# Capillary levelling rate of a viscous film

Surface tension presses down on the crests of a rippled liquid film and pulls up on its troughs, and viscosity resists the resulting flow. We derive the rate at which a small ripple decays on a reflowed glass or polymer film of any depth, and apply it to a model imprinted grating.

## Premises and conventions

The base is the plane $z=0$, with $z$ pointing into the film. The free surface lies at $z=h+\zeta(x,t)$, where $h$ is the mean depth and

$$\zeta=a(t)\cos kx .$$

The wavenumber $k>0$ corresponds to the period $\lambda=2\pi/k$. Nothing varies along $y$, and the velocity $\mathbf v$ has components $u$ along $x$ and $w$ along $z$. Tensile stress is positive, and the pressure $p$ is measured from that of the gas above the film.

1. **Liquid.** The film is incompressible and Newtonian, with a uniform, constant viscosity $\eta$ and no elastic stress. Its stress tensor is $\boldsymbol\sigma=-p\,\mathbf I+\eta(\nabla\mathbf v+\nabla\mathbf v^{T})$.
2. **Creeping flow.** Inertia, gravity and long-range molecular forces are omitted.
3. **Base.** The base is rigid and impermeable, and the liquid does not slip on it.
4. **Surface.** The surface tension $\gamma$ is uniform and constant. The gas has uniform pressure and exerts no shear stress, and no material crosses the surface.
5. **Small ripple.** We take $k|a|\ll1$ and $|a|\ll h$ and keep terms of first order in $a$. The product $kh$ may have any value.

These premises are the range of validity of the results below.

## Step 1: field equations and boundary conditions

By premises 1 and 2, conservation of volume and the force balance $\nabla\cdot\boldsymbol\sigma=0$ become the Stokes equations,

$$\partial_xu+\partial_zw=0,\qquad \partial_xp=\eta\nabla^2u,\qquad \partial_zp=\eta\nabla^2w. \tag{1}$$

Premise 3 gives $u=w=0$ at $z=0$.

At the free surface, premise 4 and the Young–Laplace law give $\boldsymbol\sigma\cdot\mathbf n=\gamma\kappa\,\mathbf n$. The outward normal and the curvature are

$$\mathbf n=\frac{(-\partial_x\zeta,\;1)}{[1+(\partial_x\zeta)^2]^{1/2}},\qquad \kappa=\frac{\partial_x^2\zeta}{[1+(\partial_x\zeta)^2]^{3/2}} .$$

A crest has $\kappa<0$, so the normal stress there is compressive. Because no material crosses the surface, it moves with the liquid: $\partial_t\zeta+u\,\partial_x\zeta=w$.

A flat film is at rest and free of stress, so velocity and stress are of first order in $a$. Replacing $\mathbf n$ by the vertical, evaluating the fields at $z=h$ instead of $z=h+\zeta$, and dropping $u\,\partial_x\zeta$ therefore change the conditions at second order. To first order, at $z=h$,

$$\eta(\partial_zu+\partial_xw)=0,\qquad -p+2\eta\,\partial_zw=\gamma\,\partial_x^2\zeta,\qquad \partial_t\zeta=w. \tag{2}$$

The first two conditions fix the flow for the present shape. The third advances the shape in time.

## Step 2: reduction to one ordinary differential equation

The problem is linear, its coefficients do not depend on $x$, and the ripple is even in $x$. We therefore seek a solution

$$w=W(z)\cos kx,\qquad u=U(z)\sin kx,\qquad p=P(z)\cos kx,$$

where the amplitudes depend on time through $a$. Primes denote $d/dz$.

The first of equations (1) reads $kU+W'=0$, and the second reads $-kP=\eta(U''-k^2U)$. Hence

$$U=-\frac{W'}{k},\qquad P=\frac{\eta}{k^2}\left(W'''-k^2W'\right). \tag{3}$$

The third reads $P'=\eta(W''-k^2W)$. Inserting $P$ from (3) gives

$$W''''-2k^2W''+k^4W=0. \tag{4}$$

With (3), the two stresses that appear in (2) are

$$\sigma_{xz}=-\frac{\eta}{k}\left(W''+k^2W\right)\sin kx,\qquad \sigma_{zz}=-\frac{\eta}{k^2}\left(W'''-3k^2W'\right)\cos kx .$$

At the surface the first must vanish and the second must equal $-\gamma k^2a\cos kx$. Define a scaled height, a scaled depth and a velocity,

$$s=kz,\qquad H=kh,\qquad V=\frac{\gamma ka}{2\eta},$$

and write derivatives with respect to $s$ as subscripts. The four conditions on $W$ become

$$W=W_s=0\quad\text{at } s=0, \tag{5}$$

$$W_{ss}+W=0,\qquad \frac{W_{sss}-3W_s}{2}=V\quad\text{at } s=H. \tag{6}$$

## Step 3: solution for the flow

In the variable $s$, equation (4) has the characteristic polynomial $(r^2-1)^2$, with double roots $r=\pm1$. Its general solution is

$$W=(c_1+c_2s)\cosh s+(c_3+c_4s)\sinh s .$$

Conditions (5) require $c_1=0$ and $c_2=-c_3$. Renaming $c_3=A$ and $c_4=B$,

$$W=A(\sinh s-s\cosh s)+Bs\sinh s. \tag{7}$$

Its derivatives are

$$W_s=-As\sinh s+B(\sinh s+s\cosh s),$$

$$W_{ss}=-A(\sinh s+s\cosh s)+B(2\cosh s+s\sinh s),$$

$$W_{sss}=-A(2\cosh s+s\sinh s)+B(3\sinh s+s\cosh s).$$

Write $S=\sinh H$ and $C=\cosh H$. Conditions (6) then become

$$-HC\,A+(C+HS)\,B=0,\qquad (C-HS)\,A+HC\,B=-V .$$

The first gives $B=HCA/(C+HS)$. Substituting this in the second and multiplying by $C+HS$ gives $DA=-V(C+HS)$, where

$$D=C^2-H^2S^2+H^2C^2=C^2+H^2$$

because $C^2-S^2=1$. Since $D>0$, there is one solution for each depth:

$$A=-\frac{V(C+HS)}{D},\qquad B=-\frac{VHC}{D}. \tag{8}$$

## Step 4: the decay rate

Equations (7) and (8) give the vertical velocity amplitude at the surface,

$$W\big|_{s=H}=-\frac VD\left[(C+HS)(S-HC)+H^2SC\right]=-\frac VD\,(SC-H).$$

In the bracket the terms in $H^2$ cancel, and $HS^2-HC^2=-H$. The last of conditions (2) states that $da/dt$ equals this amplitude. As $V$ is proportional to $a$, we obtain $da/dt=-\Gamma a$, so that $a(t)=a(0)\,e^{-\Gamma t}$ with

$$\boxed{\;\Gamma=\frac{\gamma k}{2\eta}\,f(kh),\qquad f(H)=\frac{\sinh H\cosh H-H}{\cosh^2H+H^2}\;} \tag{9}$$

Here $\Gamma$ is the decay rate of the amplitude, and $1/\Gamma$ is the time in which the amplitude falls by a factor $e$.

## Step 5: thin and deep films

The numerator of $f$ has the derivative $2S^2$, and the denominator has the derivative $2(SC+H)$. The quotient rule gives

$$\frac{df}{dH}=\frac{2S^2(C^2+H^2)-2(S^2C^2-H^2)}{D^2}=\frac{2H^2C^2}{D^2}. \tag{10}$$

This is positive for $H>0$, and $f(0)=0$. Every ripple therefore decays, and its rate increases with both depth and wavenumber.

**Thin film.** For $H\ll1$ the numerator of $f$ is $\tfrac{2}{3}H^3+\tfrac{2}{15}H^5+\dots$ and the denominator is $1+2H^2+\dots$. Thus $f=\tfrac{2}{3}H^3\left(1-\tfrac{9}{5}H^2+\dots\right)$ and

$$\Gamma\to\Gamma_{\rm thin}=\frac{\gamma h^3k^4}{3\eta}.$$

The decay time then scales as $\lambda^4/h^3$.

**Deep film.** Using $C-S=e^{-H}$,

$$1-f=\frac{Ce^{-H}+H+H^2}{C^2+H^2}. \tag{11}$$

For $H\gg1$ the numerator grows as $H^2$ and the denominator exponentially. Thus $f\to1$ and

$$\Gamma\to\Gamma_{\rm deep}=\frac{\gamma k}{2\eta}.$$

The decay time is then proportional to $\lambda$ and independent of depth.

**Both limits are upper bounds.** Expression (11) is positive, so $\Gamma<\Gamma_{\rm deep}$. For $H>0$ we have $C<D$, so (10) gives $df/dH<2H^2$. Integration from zero yields $f<\tfrac{2}{3}H^3$, that is, $\Gamma<\Gamma_{\rm thin}$. Solving numerically with (9), the thin-film formula is too high by one tenth at $kh$ = 0.236, and the deep-film formula is too high by one tenth at $kh$ = 3.16.

The two bounds of Step 5 are compared with the full result (9) in the figure, which shows the scaled rate $2\eta\Gamma/(\gamma k)=f(H)$ against $H=kh$ on logarithmic axes. The full curve stays below both limits as it bends from $\tfrac23H^3$ toward 1, and between the marks at $H$ = 0.236 and 3.16 each limit is too high by more than one tenth. Where the two limits cross, at $H$ = 1.14, both overestimate the rate by a factor of 3.3.

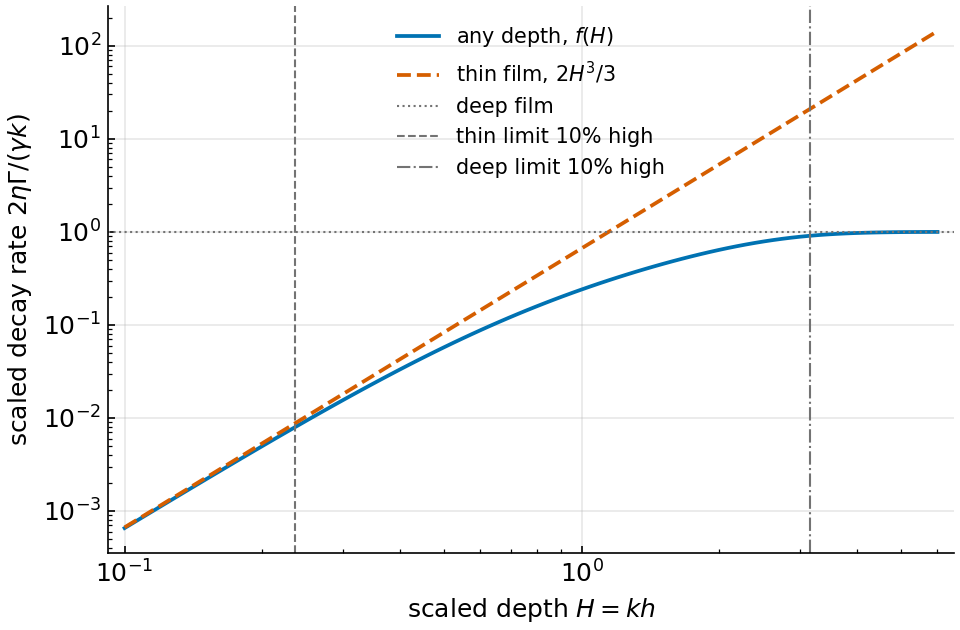

## Step 6: energy balance

Let angle brackets denote an average over one period. To leading order, the excess surface energy per unit area of base is

$$E=\tfrac12\gamma\left\langle(\partial_x\zeta)^2\right\rangle=\tfrac14\gamma k^2a^2 .$$

By (9) it is released at the rate $-dE/dt=2\Gamma E=\eta kV^2f$.

The viscous dissipation per unit area of base is

$$\Phi=\eta\int_0^h\left\langle2(\partial_xu)^2+2(\partial_zw)^2+(\partial_zu+\partial_xw)^2\right\rangle dz=\frac{\eta k}{2}\int_0^H\left[4W_s^2+(W_{ss}+W)^2\right]ds,$$

where we used (3) and $\langle\sin^2kx\rangle=\langle\cos^2kx\rangle=\tfrac12$. Integration by parts turns the last integral into

$$\Big[W_s(W_{ss}+W)-W(W_{sss}-3W_s)\Big]_0^H+\int_0^HW\,(W_{ssss}-2W_{ss}+W)\,ds .$$

The remaining integral vanishes by (4), and the contribution from the base vanishes by (5). At the surface, (6) and $W=-Vf$ make half the bracket equal to $V^2f$. Hence $\Phi=\eta kV^2f=-dE/dt$: the flow dissipates the surface energy that the ripple releases.

## Illustration: annealing a polystyrene nanoimprint grating

Consider a shallow grating of period 400 nm on a film of mean depth 100 nm, held at a constant annealing temperature. We represent the polystyrene by a model melt that obeys premises 1 to 4, with an assumed surface tension of 0.03 N/m and an assumed viscosity of 1.0 × 10⁷ Pa s. The rates and times below are those of this model.

The grating has two harmonics,

$$\zeta=a_1\cos kx+a_3\cos3kx,$$

with initial amplitudes $a_1$ = 4.5 nm and $a_3$ = −0.5 nm. The ratio $a_3/a_1=-1/9$ makes the curvature vanish at the crests and troughs, so the lines start with flat tops. The small parameters of premise 5 are initially a largest slope of 0.094 and a largest displacement of 0.040 times the mean depth.

Equations (1) and (2) are linear, so harmonic $n$ decays independently at the rate $\Gamma_n$ given by (9) with $k$ replaced by $nk$:

| $n$ | $nkh$ | $f(nkh)$ | $\Gamma_n$ (1/s) | $1/\Gamma_n$ (s) | $\Gamma_{\rm thin}/\Gamma_n$ | $\Gamma_{\rm deep}/\Gamma_n$ |
|---|---|---|---|---|---|---|
| 1 | 1.57 | 0.480 | 0.0113 | 88.5 | 5.39 | 2.08 |
| 3 | 4.71 | 0.991 | 0.0701 | 14.3 | 70.4 | 1.01 |

Both limiting formulas overestimate the rate of the fundamental by more than a factor of two. The third harmonic decays 6.20 times as fast as the fundamental, so $|a_3|/a_1$ falls from its initial value of $1/9$.

To find the height of the lines, put $\xi=\cos kx$, so that $\zeta=a_1\xi+a_3(4\xi^3-3\xi)$. Since $a_3<0$ and $|\xi|\le1$, we have $\partial\zeta/\partial\xi\ge a_1-9|a_3|\ge0$. The extremes therefore stay at $\xi=\pm1$, and the crest-to-trough height is

$$d(t)=2\left[a_1(0)\,e^{-\Gamma_1t}+a_3(0)\,e^{-\Gamma_3t}\right].$$

It starts at 8.0 nm. Solving $d(t)=d(0)/2$ shows that the model grating loses half its height after 71.6 s of annealing. By then $|a_3|/a_1$ has fallen to 0.0017, and the flat-topped lines have rounded into a sinusoid with a third harmonic below one percent of the fundamental.